# Chemical-potential window and slope for non-stoichiometric surfaces of a compound AB

**The result under comment.** A crystal AB is in equilibrium with its surface, and neither element precipitates. Then

$$\Delta g_f\le\Delta\mu_B\le 0,\qquad \gamma=\frac{G-N_A\,g_{AB}-(N_B-N_A)\,\mu_B}{2S},\qquad \frac{d\gamma}{d\mu_B}=-\frac{N_B-N_A}{2S}.$$

**Symbols.** Temperature $T$ and pressure $p$ are fixed throughout.

- $G$ is the Gibbs energy of a slab that holds $N_A$ atoms of A and $N_B$ atoms of B. It has two equivalent faces, each of area $S$.
- $g_{AB}$ is the Gibbs energy of bulk AB per formula unit. $g_A$ and $g_B$ are those of the elemental solids per atom.
- $\mu_A$ and $\mu_B$ are chemical potentials per atom, with $\Delta\mu_A=\mu_A-g_A$ and $\Delta\mu_B=\mu_B-g_B$.
- $\Delta g_f=g_{AB}-g_A-g_B$ is the Gibbs energy of formation per formula unit. It is negative for a compound that is stable against its elements.

**Premises.** Bulk AB is strictly stoichiometric. The phases admitted are AB and the two elemental solids. The slab is thick enough that a formula unit added to its interior adds $g_{AB}$ to $G$. A and B atoms can be exchanged with reservoirs at $\mu_A$ and $\mu_B$.

## Comment 1. Why the two chemical potentials are tied together

Take $dn$ formula units out of the bulk crystal and put their atoms into the reservoirs. The crystal loses $g_{AB}\,dn$ and the reservoirs gain $(\mu_A+\mu_B)\,dn$, so the total Gibbs energy changes by

$$dG_{\rm tot}=(\mu_A+\mu_B-g_{AB})\,dn .$$

The crystal can shrink or grow, so $dn$ may have either sign. At fixed $T$ and $p$ the total Gibbs energy is a minimum in equilibrium, and a term linear in $dn$ must therefore vanish:

$$\mu_A+\mu_B=g_{AB}.$$

This is one equation for two unknowns. One chemical potential remains free, and $\mu_B$ is chosen here. Subtracting $g_A+g_B$ from both sides gives the form used below:

$$\Delta\mu_A+\Delta\mu_B=\Delta g_f .$$

## Comment 2. Why precipitation gives inequalities

Now let $dn$ atoms of B leave their reservoir and form elemental solid B. The change is

$$dG_{\rm tot}=(g_B-\mu_B)\,dn .$$

No elemental solid is present at the start, so none can be dissolved and $dn\ge 0$. With this one-sided variation the minimum condition is $dG_{\rm tot}\ge 0$, which requires $\mu_B\le g_B$. The same step for A gives $\mu_A\le g_A$. Hence

$$\Delta\mu_B\le 0,\qquad \Delta\mu_A\le 0 .$$

Equality means that the elemental solid can coexist with AB at no cost in Gibbs energy. The endpoints therefore belong to the window.

## Comment 3. Where the lower bound comes from

The upper bound on $\Delta\mu_B$ is the condition on element B. The lower bound is the condition on element A, carried over by the equilibrium with the crystal:

$$\Delta\mu_B=\Delta g_f-\Delta\mu_A\ \ge\ \Delta g_f ,$$

because $-\Delta\mu_A\ge 0$. Together,

$$\Delta g_f\le\Delta\mu_B\le 0 .$$

The width of the window is $-\Delta g_f=|\Delta g_f|$. If $\Delta g_f$ were positive, no value of $\Delta\mu_B$ would satisfy both conditions.

At the left end $\Delta\mu_A=0$, which is the A-rich limit. At the right end $\Delta\mu_B=0$, which is the B-rich limit.

## Comment 4. Formation enthalpy or formation Gibbs energy

Write $\Delta g_f=\Delta H_f-T\,\Delta s_f$, where $\Delta H_f$ and $\Delta s_f$ are the enthalpy and entropy of formation per formula unit. The derivation produced $\Delta g_f$. At $T=0$, with finite $\Delta s_f$, the second term vanishes and the window becomes

$$\Delta H_f\le\Delta\mu_B\le 0 .$$

At $T>0$ the same form follows if $T\,\Delta s_f$ is set to zero as a further premise.

## Comment 5. What makes the surface energy independent of slab thickness

The surface energy is the Gibbs energy of the slab in excess of the reservoir value of its atoms, divided by the total face area:

$$2S\gamma=G-N_A\mu_A-N_B\mu_B .$$

Thicken the slab by $m$ formula units. Then $G$ grows by $m\,g_{AB}$, and the subtracted terms grow by $m(\mu_A+\mu_B)$. The two increments cancel because $\mu_A+\mu_B=g_{AB}$. The relation of Comment 1 is thus also the condition under which $\gamma$ belongs to the surface and not to a particular slab.

Insert $\mu_A=g_{AB}-\mu_B$:

$$2S\gamma=G-N_A(g_{AB}-\mu_B)-N_B\mu_B=G-N_A\,g_{AB}-(N_B-N_A)\,\mu_B .$$

## Comment 6. Why the line is straight, and its slope

For one fixed surface structure, $G$ is a function of $T$, $p$, $N_A$ and $N_B$. None of these changes when the reservoir is changed at fixed $T$ and $p$. The same holds for $g_{AB}$. The variable $\mu_B$ therefore enters through the last term alone, and

$$\frac{d\gamma}{d\mu_B}=-\frac{N_B-N_A}{2S}.$$

A surface with excess B becomes cheaper as B becomes more available. A surface with $N_A=N_B$ has a horizontal line.

Plotted against $\mu_A$, the slope changes sign, because $d\mu_B=-d\mu_A$ at fixed $g_{AB}$:

$$\frac{d\gamma}{d\mu_A}=+\frac{N_B-N_A}{2S}.$$

## Comment 7. The factor 2 and the excess per cell

Let each face contain $n$ surface cells of type $(1\times1)$ with area $S_1$, so that $S=nS_1$. Define the excess per $(1\times1)$ cell of one face,

$$\nu=\frac{N_B-N_A}{2n},$$

and the surface energy per such cell, $\varphi=\gamma S_1$. Then

$$\frac{d\varphi}{d\mu_B}=-\nu,\qquad \frac{d\gamma}{d\mu_B}=-\frac{\nu}{S_1}.$$

The 2 appears when atoms are counted over the whole slab. It is already contained in $\nu$, which is counted per face.

## Comment 8. Are the two faces of a zinc-blende (001) slab equivalent?

They can be made so. Put a Ga atom at the origin. In units of a quarter of the cubic cell edge, its four As neighbours lie at

$$(1,1,1),\quad(-1,1,-1),\quad(-1,-1,1),\quad(1,-1,-1).$$

The operation $(x,y,z)\to(-y,x,-z)$ is a quarter turn about $z$ combined with a reflection in the plane $z=0$. It sends each neighbour in this list to the next, and the last to the first. It also maps the face-centred cubic Ga lattice onto itself, since it permutes coordinates and changes signs. The As sites are the Ga lattice displaced by a neighbour vector, so they too are mapped onto themselves. The same argument holds around an As atom, with all neighbour vectors reversed.

A slab core with an odd number of atomic layers has an atomic layer in its midplane. The operation about an atom of that layer exchanges top and bottom. If the reconstruction of the bottom face is built as the image of the top one, the faces are equivalent, with a relative quarter turn.

A $(2\times4)$ face then has a $(4\times2)$ partner, and a common lateral cell is $(4\times4)$ with $n=$ 16.

## Comment 9. Where the excesses 1/4 and 5/4 come from

Take A = Ga and B = As. Start from a core that ends in a complete As layer on both sides. Per $(1\times1)$ cell it has $m$ Ga layers and $m+1$ As layers with one atom each. The excess is 1 for two faces, hence $1/2$ per face. The outer layers are added to this.

**β2(2×4).** The structure model counted here has, per eight $(1\times1)$ cells, six Ga atoms on the complete As layer and four As atoms on top of them. Thus

$$\nu_\beta=\frac12-\frac68+\frac48=\frac14 .$$

**c(4×4).** The structure model counted here has, per eight $(1\times1)$ cells, six As atoms directly on the complete As layer. Thus

$$\nu_c=\frac12+\frac68=\frac54 .$$

Forming dimers displaces atoms and leaves these counts unchanged. In the common $(4\times4)$ slab cell, $N_{\rm As}-N_{\rm Ga}=2n\nu$ equals 8 for β2(2×4) and 40 for c(4×4).

## Comment 10. The intercept and both ends of the line

With $\mu_B=g_B+\Delta\mu_B$ the surface energy per cell becomes

$$\varphi=\varphi^0-\nu\,\Delta\mu_B,\qquad \varphi^0=\frac{G-N_A\,g_{AB}-(N_B-N_A)\,g_B}{2n}.$$

So $\varphi^0$ is the value at the B-rich end. At the A-rich end, $\Delta\mu_B=\Delta g_f$ gives

$$\varphi=\varphi^0-\nu\,\Delta g_f=\varphi^0+\nu\,|\Delta g_f| .$$

The same end can be computed with element A as the reference. There $\mu_A=g_A$ and $\mu_B=g_{AB}-g_A$, so

$$\varphi=\frac{G-N_B\,g_{AB}-(N_A-N_B)\,g_A}{2n}.$$

The two expressions agree by the definition of $\Delta g_f$, which provides a check on the sign of the excess.

The reference $g_B$ does not affect $\varphi$ at a given absolute $\mu_B$. If $g_B$ is shifted by $\delta$, then $\varphi^0$ falls by $\nu\delta$ and $-\nu\Delta\mu_B$ rises by $\nu\delta$. What moves is the position of the B-rich end on the axis.

## Comment 11. Which line is lowest, and in what order

At given $\mu_B$ the stable structure among a set of candidates is the one with the smallest $\varphi$, since all cover the same area. Let structure 1 be stable at $\Delta\mu_1$, and structure 2 at a larger value $\Delta\mu_2$. Then

$$\varphi_1^0-\nu_1\Delta\mu_1\le\varphi_2^0-\nu_2\Delta\mu_1,\qquad
\varphi_2^0-\nu_2\Delta\mu_2\le\varphi_1^0-\nu_1\Delta\mu_2 .$$

Add the two inequalities. The intercepts cancel, and what remains is

$$(\nu_2-\nu_1)(\Delta\mu_2-\Delta\mu_1)\ge 0 .$$

Hence $\nu_2\ge\nu_1$: along the axis towards B-rich conditions, the B excess of the stable structure cannot decrease.

For $\nu_2>\nu_1$ the lines cross where $\varphi_1^0-\nu_1\Delta\mu=\varphi_2^0-\nu_2\Delta\mu$, that is, at

$$\Delta\mu^{*}=\frac{\varphi_2^0-\varphi_1^0}{\nu_2-\nu_1}.$$

The crossing lies inside the window or on its edge if and only if

$$0\le\varphi_1^0-\varphi_2^0\le(\nu_2-\nu_1)\,|\Delta g_f| .$$

Otherwise one of the two structures is lower throughout the window.

## Comment 12. What happens to the slope if the composition responds

Comment 6 held the structure fixed. Suppose instead that a base structure of excess $\nu_b$ offers one independent site per $(1\times1)$ cell. A site is empty or holds one extra B atom, at a Gibbs-energy cost $\varepsilon$ relative to $g_B$. For occupied fraction $\theta$, with the ideal mixing entropy,

$$\varphi(\theta)=\varphi_b^0-\nu_b\Delta\mu_B+\theta(\varepsilon-\Delta\mu_B)+k_BT\left[\theta\ln\theta+(1-\theta)\ln(1-\theta)\right].$$

Setting $\partial\varphi/\partial\theta=0$ gives

$$\varepsilon-\Delta\mu_B+k_BT\ln\frac{\theta}{1-\theta}=0,\qquad
\theta=\frac{1}{1+e^{(\varepsilon-\Delta\mu_B)/k_BT}} .$$

This is a minimum because $\partial^2\varphi/\partial\theta^2=k_BT/[\theta(1-\theta)]>0$. Substituting it back, the $\theta$-dependent terms reduce to $k_BT\ln(1-\theta)$, and

$$\varphi=\varphi_b^0-\nu_b\Delta\mu_B-k_BT\ln\left[1+e^{(\Delta\mu_B-\varepsilon)/k_BT}\right].$$

Differentiation yields

$$\frac{d\varphi}{d\Delta\mu_B}=-(\nu_b+\theta).$$

The slope is still minus the excess, now the mean excess. The change of $\theta$ with $\Delta\mu_B$ adds no term to the first derivative, because $\partial\varphi/\partial\theta=0$ at the minimum. It does appear in the second derivative, $-\theta(1-\theta)/k_BT$, which bends the line downwards.

## Numerical illustration: β2(2×4) and c(4×4) on GaAs(001)

The excesses are $\nu_\beta=1/4$ and $\nu_c=5/4$. The remaining inputs are assumed parameters of a model:

- formation Gibbs energy $\Delta g_f=$ −0.8 eV per formula unit,
- cell area $S_1=$ 16 Å$^2$,
- As-rich surface energies $\varphi_\beta^0=$ 0.95 eV and $\varphi_c^0=$ 0.80 eV per $(1\times1)$ cell.

**Window.** $\Delta\mu_{\rm As}$ runs from −0.8 eV (Ga-rich) to 0 (As-rich).

**Slopes.** $d\gamma/d\mu_{\rm As}=-\nu/S_1$ is −0.0156 Å$^{-2}$ for β2(2×4) and −0.0781 Å$^{-2}$ for c(4×4). The second line is five times as steep as the first.

**Crossing.** Since $\nu_c-\nu_\beta=1$, the crossing lies at the difference of the intercepts:

$$\Delta\mu^{*}=\frac{\varphi_c^0-\varphi_\beta^0}{\nu_c-\nu_\beta}.$$

Its value is −0.150 eV, which is inside the window. The area $S_1$ does not enter it.

**Surface energies** $\gamma=(\varphi^0-\nu\Delta\mu_{\rm As})/S_1$, in meV/Å$^2$:

| $\Delta\mu_{\rm As}$ (eV) | β2(2×4) | c(4×4) |
|---|---|---|
| −0.8 (Ga-rich end) | 71.9 | 112 |
| −0.150 (crossing) | 61.7 | 61.7 |
| 0 (As-rich end) | 59.4 | 50.0 |

Of these two structures, the model favours β2(2×4) from the Ga-rich end to the crossing, and c(4×4) from there to the As-rich end. The c(4×4) range takes up 18.8 percent of the window. The structure with the larger As excess lies on the As-rich side, as Comment 11 requires.

Comment 11 selects the structure with the lowest line at each chemical potential; here this is done for $\gamma$ of β2(2×4) and c(4×4) across the whole window. The cell area is held at $S_1=$ 16 Å$^2$ and the As-rich surface energies at $\varphi_\beta^0=$ 0.95 eV and $\varphi_c^0=$ 0.80 eV. The steeper c(4×4) line starts well above the other at the Ga-rich end and passes below it at $\Delta\mu^{*}=$ −0.150 eV.

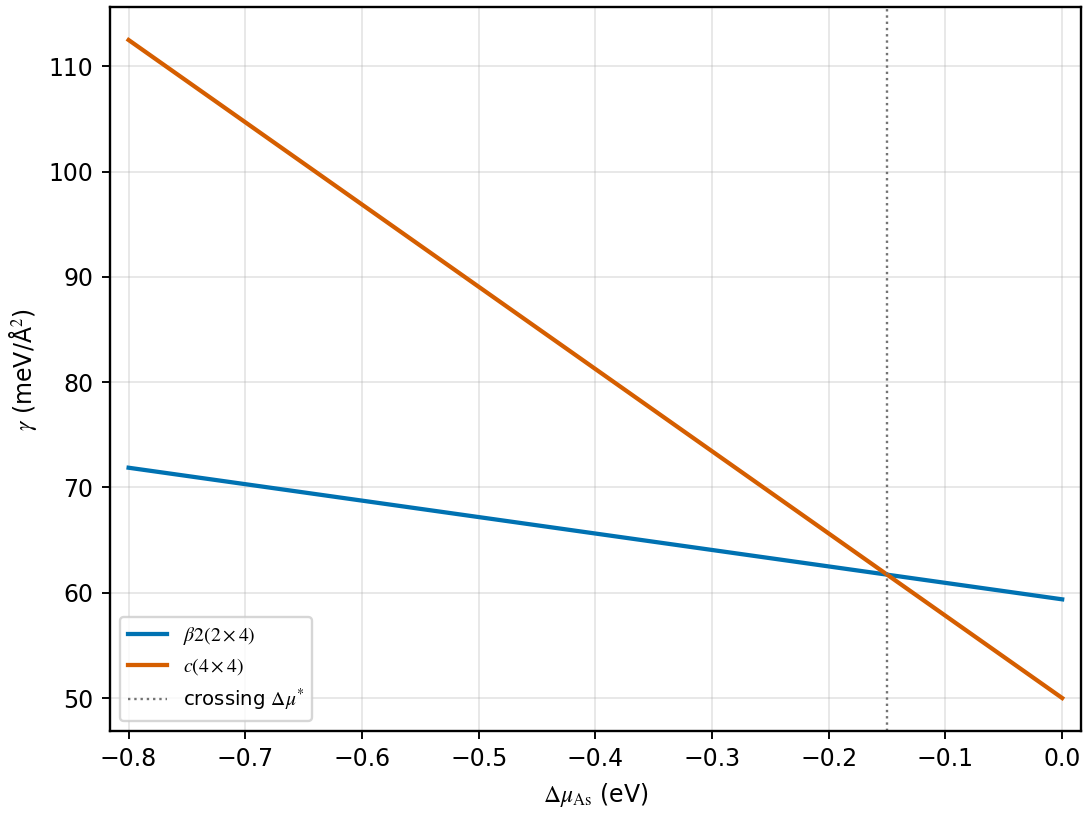

